# Appendix A. The Fuchs relation, the Riemann P-equation and the limits of a Pöschl–Teller well

## A.1 Exponent sum and accessory parameters

Let $w''+p(z)w'+q(z)w=0$ have rational coefficients and $m\ge3$ singular points on the Riemann sphere, all regular. A Möbius map puts one of them at infinity and the others at distinct finite points $z_1,\dots,z_{m-1}$. Regularity means that $p$ has at most simple poles, that $q$ has at most double poles, and that $p=O(z^{-1})$ and $q=O(z^{-2})$ at infinity. Partial fractions then give

$$p=\sum_j\frac{A_j}{z-z_j},\qquad q=\sum_j\left[\frac{B_j}{(z-z_j)^2}+\frac{C_j}{z-z_j}\right],\qquad \sum_jC_j=0 .$$

An exponent $\rho$ denotes the behaviour $w\sim(z-z_j)^\rho$ at a finite point and $w\sim z^{-\rho}$ at infinity. Inserting these forms gives the indicial equations

$$\rho(\rho-1)+A_j\rho+B_j=0,\qquad \rho(\rho+1)-\rho\sum_jA_j+\sum_j(B_j+C_jz_j)=0 .$$

The two exponents at $z_j$ add to $1-A_j$, and the two at infinity add to $\sum_jA_j-1$. The $A_j$ cancel in the total, which leaves the Fuchs relation

$$\sum_{\text{all exponents}}\rho=m-2 . \tag{A1}$$

The exponents fix every $A_j$ and $B_j$, and also $\sum_jC_jz_j$. With $\sum_jC_j=0$, the $m-1$ residues $C_j$ obey two linear conditions, which are independent because the $z_j$ are distinct. Hence $m-3$ constants, the accessory parameters, remain free once the points and exponents are given.

## A.2 Three singular points

For $m=3$ there is no accessory parameter. A Möbius map sends the three points to $0,1,\infty$ and preserves the exponents, since it is locally invertible. With exponent pairs $(r,r')$, $(s,s')$ and $(t,t')$ at these points, whose sum is 1, the equation is Riemann's P-equation

$$w''+\left[\frac{1-r-r'}{z}+\frac{1-s-s'}{z-1}\right]w'+\left[tt'-\frac{rr'}{z}+\frac{ss'}{z-1}\right]\frac{w}{z(z-1)}=0 . \tag{A2}$$

The substitution $w=z^r(1-z)^sf$ lowers the exponents at 0 by $r$, lowers those at 1 by $s$, and raises those at infinity by $r+s$. Define

$$a=r+s+t,\qquad b=r+s+t',\qquad c=1+r-r' . \tag{A3}$$

Equation (A1) gives $s'-s=c-a-b$. In Riemann's symbol, whose columns list each point with its exponents,

$$f=P\begin{Bmatrix}0&1&\infty&\\0&0&a&z\\1-c&c-a-b&b&\end{Bmatrix},\qquad z(1-z)f''+[c-(a+b+1)z]f'-abf=0 .$$

For $c\ne0,-1,-2,\dots$, the solution analytic at the origin and equal to 1 there is

$$F(a,b;c;z)=\sum_{j\ge0}\frac{(a)_j(b)_j}{(c)_j\,j!}z^j,\qquad |z|<1,$$

where $(a)_j=a(a+1)\cdots(a+j-1)$.

Suppose that none of $1-c$, $c-a-b$ and $a-b$ is an integer. The three points can be assigned to $0,1,\infty$ in six ways, with arguments $z$, $1-z$, $1/z$, $1/(1-z)$, $z/(z-1)$ and $(z-1)/z$. Each assignment allows two choices of $r$ and two of $s$, while exchanging $t$ and $t'$ leaves the series unchanged. This generates Kummer's $6\times2\times2=24$ solutions. Each has a definite exponent at the point sent to the origin, so they fall into six groups of four, the members of each group being equal up to constant factors. For exponent 0 at $z=0$, with principal branches near the origin,

$$\begin{aligned}F(a,b;c;z)&=(1-z)^{c-a-b}F(c-a,c-b;c;z)\\&=(1-z)^{-a}F\!\left(a,c-b;c;\tfrac{z}{z-1}\right)=(1-z)^{-b}F\!\left(c-a,b;c;\tfrac{z}{z-1}\right).\end{aligned}$$

## A.3 The well and its dimensionless groups

We model an InGaAs quantum well by one electron in a parabolic band with an assumed constant mass $m^*$ and zero in-plane momentum. Its envelope function $\psi$ vanishes at $x=0$ and $x=L$ and obeys

$$-\frac{\hbar^2}{2m^*}\frac{d^2\psi}{dx^2}+\left[\frac{V_1}{\sin^2\theta}+\frac{V_2}{\cos^2\theta}\right]\psi=E\psi,\qquad \theta=\frac{\pi x}{2L}.$$

The assumed wall strengths satisfy $V_1,V_2\ge0$ and are not both zero. All results below refer to this trigonometric Pöschl–Teller model.

The five quantities $\hbar,m^*,L,V_1,V_2$ involve three independent dimensions, so they form two dimensionless groups. We take the energy unit $\varepsilon$, the strength $G$ and the asymmetry $\delta$ as

$$\varepsilon=\frac{\pi^2\hbar^2}{8m^*L^2},\qquad U=\left(\sqrt{V_1}+\sqrt{V_2}\right)^2,\qquad G=\sqrt{\frac U\varepsilon},\qquad \delta=\frac{\sqrt{V_1}-\sqrt{V_2}}{\sqrt U}.$$

The reduced wall strengths are $g_{1,2}=V_{1,2}/\varepsilon=G^2(1\pm\delta)^2/4$, with $|\delta|\le1$. Every level is $\varepsilon$ times a function of $G$ and $\delta$, so mass and width enter the spectrum through the product $m^*L^2$.

For $|\delta|<1$ the potential has its minimum $U$ at $\sin^2\theta=(1+\delta)/2$. Its second derivative with respect to $\theta$ is $8U$ there, which gives the oscillator quantum

$$\hbar\omega=4\sqrt{\varepsilon U}=4\varepsilon G .$$

## A.4 Spectrum from the exponents

Kinetic and potential energy are positive, so we write $E=\varepsilon k^2$ with $k>0$. We also set $g_1=\kappa(\kappa-1)$ and $g_2=\lambda(\lambda-1)$, choosing the roots

$$\kappa=\tfrac12+\sqrt{g_1+\tfrac14}\ge1,\qquad \lambda=\tfrac12+\sqrt{g_2+\tfrac14}\ge1 .$$

With $z=\sin^2\theta$ one has $\partial_\theta^2=4z(1-z)\partial_z^2+2(1-2z)\partial_z$, and therefore

$$\psi''+\frac12\left[\frac1z+\frac1{z-1}\right]\psi'+\left[k^2-\frac{g_1}{z}-\frac{g_2}{1-z}\right]\frac{\psi}{4z(1-z)}=0 .$$

This is (A2) with exponents $\kappa/2$ and $(1-\kappa)/2$ at 0, $\lambda/2$ and $(1-\lambda)/2$ at 1, and $\mp k/2$ at infinity. They add to 1, as (A1) requires. The exponent $(1-\kappa)/2\le0$ violates the condition at $x=0$, so (A3) gives

$$\psi\propto z^{\kappa/2}(1-z)^{\lambda/2}F(a,b;c;z),\qquad a=\frac{\kappa+\lambda-k}{2},\quad b=\frac{\kappa+\lambda+k}{2},\quad c=\kappa+\tfrac12 .$$

Since $a+b-c=\lambda-\tfrac12>0$, Gauss's limit formula applies:

$$\lim_{z\to1^-}(1-z)^{a+b-c}F(a,b;c;z)=\frac{\Gamma(c)\,\Gamma(a+b-c)}{\Gamma(a)\,\Gamma(b)} .$$

Unless this constant is zero, $\psi$ behaves as $(1-z)^{(1-\lambda)/2}$ and violates the condition at $x=L$. Because $b$ and $c$ are positive, the constant vanishes if and only if $a=-n$ with $n=0,1,2,\dots$. Then $F$ is a polynomial, both boundary conditions hold, and $k=\kappa+\lambda+2n$. With $S=\kappa+\lambda-1$,

$$E_n=\varepsilon(2n+1+S)^2,\qquad S=\tfrac12\sqrt{1+G^2(1+\delta)^2}+\tfrac12\sqrt{1+G^2(1-\delta)^2}. \tag{A4}$$

The level spacing is

$$\Delta_n=E_{n+1}-E_n=4\varepsilon(S+2n+2). \tag{A5}$$

The Kummer map $z\to1-z$ mirrors the well and exchanges $\kappa$ with $\lambda$, so the spectrum is even in $\delta$.

## A.5 Weak and strong walls

The binomial series gives the two regimes of a single wall:

$$\kappa=1+g_1-g_1^2+O(g_1^3),\qquad \kappa=\sqrt{g_1}+\frac12+\frac{1}{8\sqrt{g_1}}+O\!\left(g_1^{-3/2}\right).$$

The branch point at $g_1=-\tfrac14$, where the two exponents at $z=0$ coincide, sets the radius of convergence of both. The first series converges for $g_1<\tfrac14$ and the second for $g_1>\tfrac14$. The same holds for $\lambda$ and $g_2$, so the walls change from weak to strong at $G(1\pm\delta)=1$.

**Two weak walls.** For $G(1+|\delta|)\ll1$, equation (A4) gives $S=1+\tfrac12G^2(1+\delta^2)+O(G^4)$, and

$$E_n=4\varepsilon(n+1)^2+2(n+1)U(1+\delta^2)+O(\varepsilon G^4). \tag{A6}$$

The first term is the spectrum of a box of width $L$. The leading correction equals $4(n+1)(V_1+V_2)$ and is independent of mass and width.

**Two strong walls.** For $G(1-|\delta|)\gg1$, we have $S=G+[2G(1-\delta^2)]^{-1}+O(G^{-3})$. At fixed $n$ and $\delta$,

$$E_n=U+\hbar\omega\left(n+\tfrac12\right)+\varepsilon\left[(2n+1)^2+\frac{1}{1-\delta^2}\right]+O(\varepsilon/G). \tag{A7}$$

The successive terms scale as $\varepsilon G^2$, $\varepsilon G$ and $\varepsilon$. They are the potential minimum, the harmonic ladder and the leading anharmonic correction.

**One strong wall.** Let $g_2\to\infty$ at fixed $g_1$ and $n$, and write $\mu=2n+\kappa+\tfrac12$. Then $k=\mu+\sqrt{g_2+1/4}$, so

$$E_n=V_2+2\mu\sqrt{\varepsilon V_2}+\varepsilon\left(\mu^2+\tfrac14\right)+O\!\left(\varepsilon g_2^{-1/2}\right).$$

In the variable $y=\lambda z$ the singular points lie at $0$, $\lambda$ and $\infty$, and the last two merge in the limit. With $b=\lambda+\kappa+n$, the hypergeometric equation tends to

$$yM''+(c-y)M'+nM=0,\qquad M={}_1F_1(-n;c;y).$$

The coefficient $p=c/y-1$ does not decay, so infinity is now an irregular singular point. The leading correction follows term by term from

$$\frac{(b)_j}{\lambda^j}=1+\frac{j(\kappa+n)+j(j-1)/2}{\lambda}+O(\lambda^{-2})$$

and from $(1-y/\lambda)^{\lambda/2}=e^{-y/2}[1-y^2/(4\lambda)+O(\lambda^{-2})]$. At fixed $y$,

$$\psi\propto y^{\kappa/2}e^{-y/2}\left\{M+\frac1\lambda\left[(\kappa+n)yM'+\tfrac12y^2M''-\tfrac14y^2M\right]+O(\lambda^{-2})\right\}.$$

Since $y\simeq\lambda\theta^2$, the state contracts toward $x=0$ on the length scale $L/\sqrt\lambda$.

## A.6 Asymmetry and level index

At fixed $G$, the expansions of (A4) about the symmetric well and about the one-sided well are

$$S=\sqrt{1+G^2}+\frac{G^2\delta^2}{2(1+G^2)^{3/2}}+O(\delta^4),$$

$$S=\tfrac12+\sqrt{G^2+\tfrac14}-\frac{G^2(1-|\delta|)}{\sqrt{1+4G^2}}+O\!\left((1-|\delta|)^2\right).$$

For $G>1$ the weaker wall crosses $g=\tfrac14$ at $|\delta|=\delta_\times=1-1/G$. For large $G$ this marks the passage from two strong walls to one.

The function $S$ is even and convex in $\delta$, so it increases with $|\delta|$. Its total increase is $\tfrac12+\sqrt{G^2+1/4}-\sqrt{G^2+1}$, which is less than $\tfrac12$. By (A5), asymmetry at fixed $U$ and $\varepsilon$ therefore raises each spacing by less than $2\varepsilon$.

The spacing (A5) consists of a constant part $4\varepsilon S$ and a growing part $8\varepsilon(n+1)$. They are equal at

$$n_\times=S/2-1 .$$

For $n+1\ll S/2$ the ladder is evenly spaced, with relative correction $2(n+1)/S$. For $S<2$ the growing part is the larger from $n=0$ on. For $n+1\gg S/2$ the ratio of each level to the corresponding box level tends to 1 at any fixed wall strength, since (A4) can be written as

$$E_n=4\varepsilon(n+1)^2\left[1+\frac{S-1}{n+1}+\frac{(S-1)^2}{4(n+1)^2}\right].$$

## A.7 Width and mass

Take $\delta=0$ and hold $U$ fixed. Then $G=L/L_0$ with $L_0=\pi\hbar/\sqrt{8m^*U}$, and $S=\sqrt{1+G^2}$. The lowest spacing is

$$\Delta_0=4U\,\frac{2+\sqrt{1+G^2}}{G^2}. \tag{A8}$$

Keeping two terms at small $G$ and at large $G$ gives, respectively,

$$\Delta_{\rm box}=12\varepsilon+2U,\qquad \Delta_{\rm osc}=\hbar\omega+8\varepsilon .$$

The inequalities $G<S<1+G^2/2$ imply $\Delta_{\rm osc}<\Delta_0<\Delta_{\rm box}$. The relative errors are

$$\frac{\Delta_{\rm box}-\Delta_0}{\Delta_0}=\frac{(S-1)^2}{2(S+2)},\qquad \frac{\Delta_0-\Delta_{\rm osc}}{\Delta_0}=\frac{S-G}{S+2}.$$

The first increases with $G$ and the second decreases. They are equal where $2S=1+G+G^2/2$, at $G_*$ = 1.48. The error of the better of the two forms is thus largest there, at 8.11 %.

The local scaling exponent follows from (A8):

$$\eta=-\frac{\partial\ln\Delta_0}{\partial\ln L}=2-\frac{S^2-1}{S(S+2)} .$$

It falls monotonically from $2-G^2/3+O(G^4)$ at small $G$ to $1+2/G+O(G^{-2})$ at large $G$. Because $G\propto L\sqrt{m^*U}$, the other two sensitivities are

$$\frac{\partial\ln\Delta_0}{\partial\ln m^*}=-\frac\eta2,\qquad \frac{\partial\ln\Delta_0}{\partial\ln U}=1-\frac\eta2 .$$

The spacing thus passes from $\Delta_0\propto1/(m^*L^2)$ to $\Delta_0\propto\sqrt{U/m^*}/L$. The midpoint $\eta=\tfrac32$ requires $S^2-2S-2=0$, which gives $G=\sqrt{3+2\sqrt3}$. The leading asymptotes $12\varepsilon$ and $\hbar\omega$ intersect at $G=3$.

## A.8 Numbers for the model InGaAs well

We assume a mass ratio $m^*/m_e$ = 0.04, with $m_e$ the free-electron mass, and a potential minimum $U$ = 10 meV. For the symmetric well, the walls change from weak to strong at $L_0$ = 15.3 nm. The two-term forms have equal errors at 22.6 nm, the exponent $\eta$ passes $\tfrac32$ at 39.0 nm, and the leading asymptotes intersect at 46.0 nm.

| $L$ (nm) | $\varepsilon$ (meV) | $G$ | $\Delta_0$ (meV) | $\Delta_{\rm box}$ (meV) | $\Delta_{\rm osc}$ (meV) | $\eta$ |
|---|---|---|---|---|---|---|
| 10 | 23.5 | 0.652 | 300 | 302 | 249 | 1.89 |
| 20 | 5.88 | 1.30 | 85.6 | 90.5 | 77.7 | 1.72 |
| 40 | 1.47 | 2.61 | 28.2 | 37.6 | 27.1 | 1.49 |
| 80 | 0.367 | 5.22 | 10.7 | 24.4 | 10.6 | 1.30 |
| 160 | 0.0918 | 10.4 | 4.58 | 21.1 | 4.57 | 1.17 |

The first two rows have $G<G_*$, so the box form is the closer one there. The oscillator form is the closer one in the last three.

The exact spacing $\Delta_0$ stays between the two forms at every width, following $\Delta_{\rm box}$ in narrow wells and $\Delta_{\rm osc}$ in wide ones, where the box form levels off toward $2U$ = 20 meV. The curves show (A8) and its two-term forms against $L$ on logarithmic axes, for $\delta=0$, $m^*/m_e$ = 0.04 and $U$ = 10 meV. The vertical line marks $G=G_*$ at $L$ = 22.6 nm, where both forms are in error by 8.11 %.

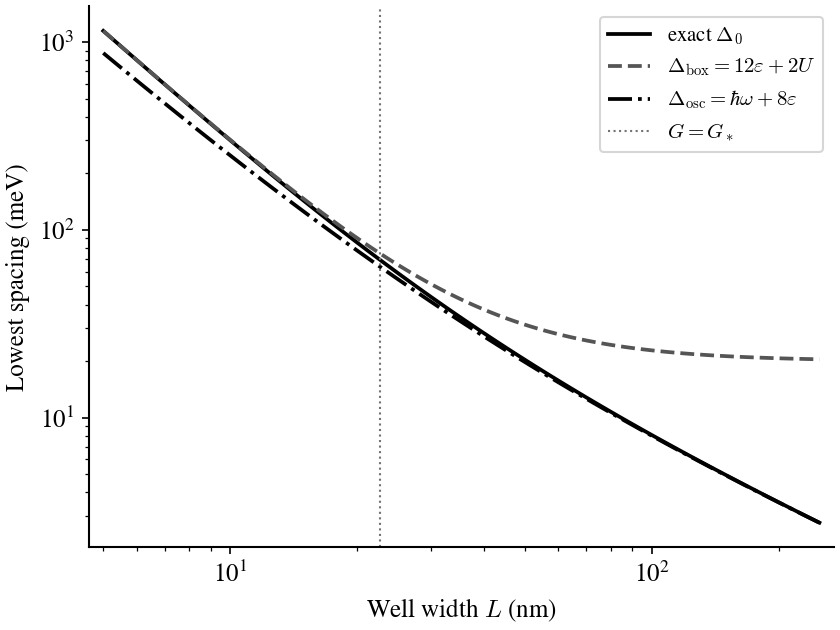

At $L$ = 10 nm the ground level is $E_0$ = 113.1 meV. The first term of (A6) gives 94.0 meV, and its leading correction brings this to 114.0 meV.

At $L$ = 80 nm the ground level lies 4.64 meV above the minimum. The harmonic term of (A7) gives 3.83 meV, and the anharmonic correction brings this to 4.57 meV. The level crossover is $n_\times$ = 1.66 at this width and rises to 4.24 at 160 nm.

In the well of width 80 nm, the weaker wall crosses over at $\delta_\times$ = 0.808. The spacing $\Delta_0$ is 10.74 meV at $\delta=0$, 10.79 meV at an assumed $\delta$ = 0.5, and 11.37 meV at $\delta=1$. The whole range of asymmetry thus changes it by 0.630 meV, within the bound $2\varepsilon$ = 0.734 meV.